Magnesium loss from an aluminium alloy: from evaporation to diffusion control

Dissolved magnesium leaves a hot vacuum part in two steps: diffusion to the surface, then evaporation. A row of equal cells with a single rate shows how control passes from the second step to the first.

Premises

The alloy fills the half-space x > 0 and starts with a uniform magnesium concentration c₀. The diffusivity D and the surface loss velocity k are constant, the surface stays in place, and no vapour returns. The flux J counts atoms leaving per area and time, so J = k × (surface concentration).

For a model part at 600 K, take the assumed values D = 10⁻¹⁵ m²/s, k = 5 × 10⁻⁹ m/s and c₀ = 6 × 10²⁶ m⁻³. All numbers below belong to this model.

Step 1. Choose the cells

Cut the half-space into cells of width a, numbered n = 1, 2, 3, … from the surface. Each has one concentration cₙ. The flux between neighbours is D/a times their concentration difference, and cell 1 loses k c₁ to the vacuum.

Stop and predict: which width makes the exchange rate D/a² equal to the loss rate k/a?

Answer: a = D/k, here 200 nm. Both rates become k²/D = 1/τ, with τ = D/k² = 40 s. With T = t/τ, the balances are

dc₁/dT = c₂ − 2c₁
dcₙ/dT = cₙ₋₁ − 2cₙ + cₙ₊₁ for n ≥ 2.

The first line is the second with c₀ₜₕ = 0, where c₀ₜₕ belongs to a fictitious cell number 0. The evaporating surface acts as an empty cell.

Step 2. How many cells?

Stop and predict: can a finite row give a flux that falls as 1/√t at all late times?

Answer: no. With N cells the rate matrix is symmetric, and the loss at the end of the connected row makes all its eigenvalues negative. The flux is then a sum of at most N decaying exponentials, and √t times that sum tends to zero. The row must be endless, but it still has one kind of cell and one rate.

Step 3. Solve the row

Continue the row to negative n with starting concentration −c₀ there, and zero in cell 0. By antisymmetry cell 0 stays empty, as required.

In the row without ends, a unit amount placed in cell m spreads as e^(−2T) Iₙ₋ₘ(2T), where Iₙ is the modified Bessel function. This follows from 2 dIₙ(z)/dz = Iₙ₋₁(z) + Iₙ₊₁(z), with I₀(0) = 1 and Iₙ(0) = 0 for other integers n.

For cell 1, add the positive sources and subtract their mirror images:

c₁/c₀ = e^(−2T) Σ (Iₘ₋₁ − Iₘ₊₁), summed over m = 1, 2, 3, …

Stop and predict: which terms survive?

Answer: the sum telescopes to I₀ + I₁. The flux is

J_row = k c₀ e^(−2T) [I₀(2T) + I₁(2T)].

Step 4. Read the two limits

At T = 0 the bracket is 1, so J_row = k c₀: free evaporation, here 3.00 × 10¹⁸ atoms per m² and s.

For large z, Iₙ(z) approaches e^z/√(2πz) at fixed n. The two terms add to

J_row → k c₀/√(πT) = c₀ √(D/(πt)).

The loss velocity k has cancelled: diffusion controls the loss.

Stop and predict: when do the two limiting formulas give equal fluxes?

Answer: at t = D/(πk²) = τ/π, here 12.7 s. The time τ = D/k² sets the scale of the change.

Step 5. Compare with the continuous half-space

The diffusion equation ∂c/∂t = D ∂²c/∂x², with D ∂c/∂x = k c at x = 0, has the solution

c/c₀ = erf(x/(2√(Dt))) + exp(kx/D + k²t/D) erfc(x/(2√(Dt)) + k√(t/D)).

Setting x = 0 gives the general statement

J = k c₀ exp(k²t/D) erfc(k√(t/D)).

Fluxes divided by k c₀:

t = 0.4 s, T = 0.0100: row 0.990, half-space 0.896
t = 40 s, T = 1: row 0.524, half-space 0.428
t = 4000 s, T = 100: row 0.0564, half-space 0.0561

The row exceeds the half-space by 22 percent at the second time and by 0.43 percent at the third.

Both models share the starting flux, the late law and the time scale τ. They differ in between. At early times the row gives 1 − T, because a whole cell must be drained; the half-space gives 1 − 2√(T/π), because a thin surface layer empties first. At late times the factors multiplying 1/√(πT) are 1 − 1/(16T) for the row and 1 − 1/(2T) for the half-space, to first order in 1/T. Both tend to 1.

The row's curve stays above that of the half-space, and the gap closes as both approach the late law. The curves show the flux divided by k c₀ against time, with D = 10⁻¹⁵ m²/s and k = 5 × 10⁻⁹ m/s held fixed. The two limiting formulas cross at t = τ/π = 12.7 s, where both models give a smaller flux than either limit.

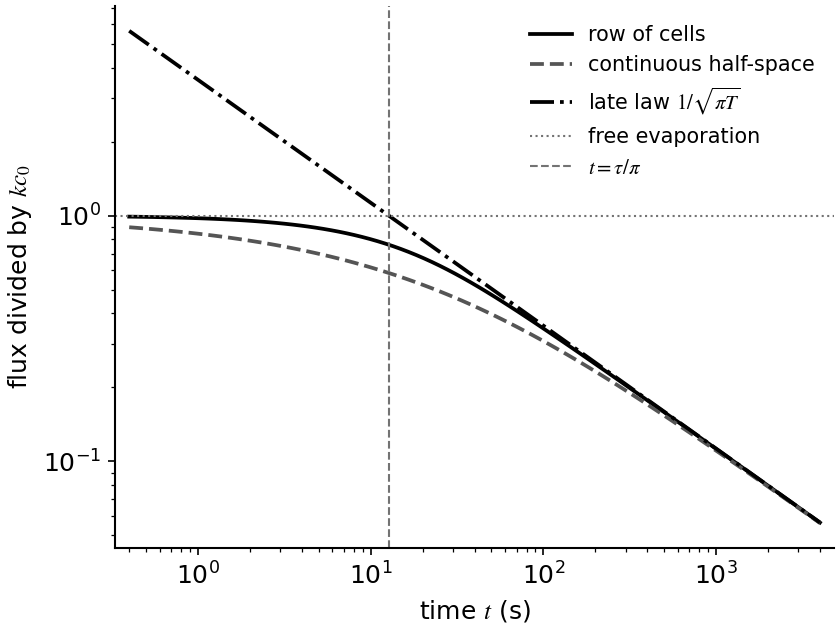

Last prediction

Double k and keep D and c₀. What happens to the starting flux, to τ and to the late law?

Answer: the starting flux doubles, τ falls to one quarter, and the late law c₀√(D/(πt)) is unchanged.